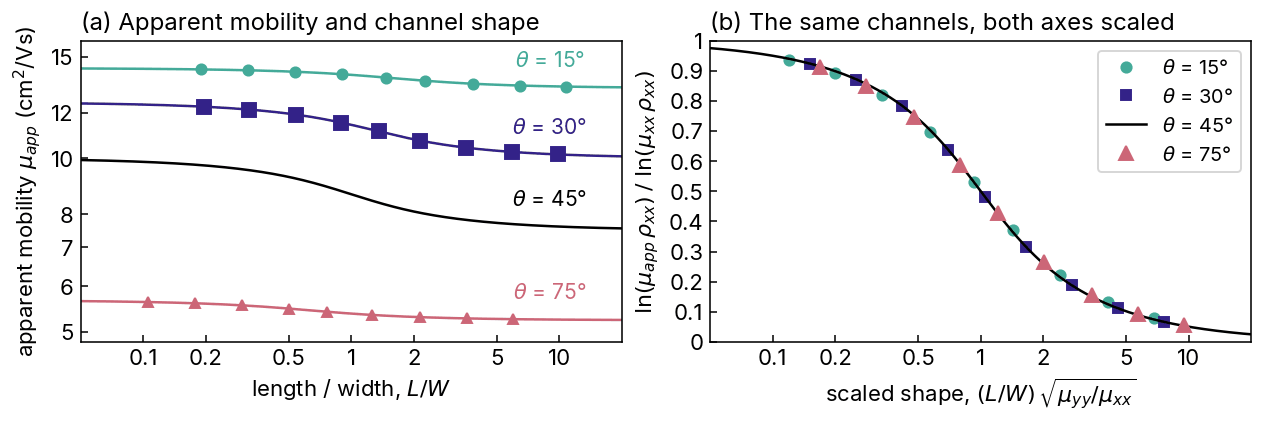

**Figure 1. Apparent hole mobility of rectangular channels in an anisotropic sheet.** Calculated for a rubrene-like crystal surface with principal mobilities $\mu_b = 15$ and $\mu_a = 5$ cm²/Vs, which are rough, illustrative inputs. The source–drain direction $x$ makes the angle $\theta$ with the fast axis b; $y$ runs across the channel. Contacts are equipotentials over the full width $W$, and the side edges are insulating. **(a)** Mobility $\mu_{app}$ obtained when the current is analysed with the isotropic transistor formula, against channel length over width, $L/W$. Both axes are logarithmic. Markers pick out individual calculated channels. **(b)** The same channels after scaling. $\mu_{xx}$ and $\mu_{yy}$ are the mobility components along and across the channel, and $\rho_{xx}$ is the $xx$ component of the inverse mobility tensor. The vertical coordinate is 1 in the short-channel limit, $\mu_{app}=\mu_{xx}$, and 0 in the long-bar limit, $\mu_{app}=1/\rho_{xx}$.

A series of channels with different shapes, all cut at one angle, contains information about transport in a direction along which no voltage is applied. Each curve in Fig. 1a falls from one plateau to another. In short, wide channels the contacts fix the direction of the field, and the plateau is $\mu_{xx}$. In long, narrow bars the side edges fix the direction of the current, and the plateau is $1/\rho_{xx}$. The transverse mobility $\mu_{yy}$ is not plotted, but it determines where along the horizontal axis the fall takes place. In Fig. 1b, the points for the three other angles lie on the 45° line to within the size of the markers, and the drop is half completed at a scaled shape of 1. The halfway point is exact, although the collapse of the full curves is only approximate. Stretching the coordinates until the sheet is isotropic turns the rectangle into a parallelogram, whose ratio of sides is the scaled shape. At 1 it is a rhombus. Reflection in a diagonal then exchanges contacts and insulating edges, an exchange that inverts the resistance counted in squares, so the resistance must be exactly one square. If $s$ denotes the value of $L/W$ at which $\mu_{app}$ equals the geometric mean of its two plateaus, it follows that

$$
\mu_{yy}=\frac{\mu_{xx}}{s^{2}} .
$$

The position of the midpoint in Fig. 1a therefore shows which direction conducts better. For the black curve it lies at $L/W=1$, so the two components are equal. It lies to the right of 1 for the teal and dark blue curves, where $\mu_{xx}$ is the larger, and to the left for the salmon curve, where the crystal conducts better across the channel than along it.

The dark blue curve serves for a quantitative estimate. Its plateaus tend to 12.5 and 10.0 cm²/Vs, with a geometric mean of 11.2 cm²/Vs. The value of $L/W$ at which the curve passes through this height, close to one of the squares, is $s$, and $12.5/s^2$ is the transverse mobility in cm²/Vs. The principal mobilities follow from two quantities that do not depend on how the channel is oriented: the sum of the diagonal components, and the determinant of the tensor, which equals $\mu_{yy}/\rho_{xx}$. In cm²/Vs,

$$
\mu_a+\mu_b = 12.5+\mu_{yy},\qquad \mu_a\mu_b = 10.0\,\mu_{yy} .
$$

With $s$ read from the graph, the two solutions fall close to the input values of 15 and 5 cm²/Vs. An error of 0.1 in $s$ moves both solutions in the same direction, by 0.5 to 0.7 cm²/Vs, while their difference stays near 10 cm²/Vs. The orientation can be recovered as well, from

$$
\cos 2\theta=\frac{\mu_{xx}-\mu_{yy}}{\mu_b-\mu_a},
$$

which returns the angle of this curve to within about 4° for the same reading error. Only the sense of the rotation remains undetermined, because channels at $+\theta$ and $-\theta$ are mirror images with equal currents. One shape series thus yields both principal mobilities and the size of the angle, without a second cutting direction and without transverse voltage probes.

The price is a high demand on precision. Near its midpoint the dark blue curve drops by only about 8% per unit of $\ln(L/W)$. A 1% error in the mobility at which the crossing is sought therefore displaces $s$ by about 12%, and $\mu_{yy}$ by about 24%. The 45° curve has the largest ratio between its plateaus and is the most favourable of the four; the 15° and 75° curves are much flatter and correspondingly harder to use. In real devices, contact resistance has to be removed first: it weighs most heavily on channels of small $L$, and if these supply the left-hand plateau, it lowers that plateau and distorts the crossing from which $\mu_{yy}$ is obtained.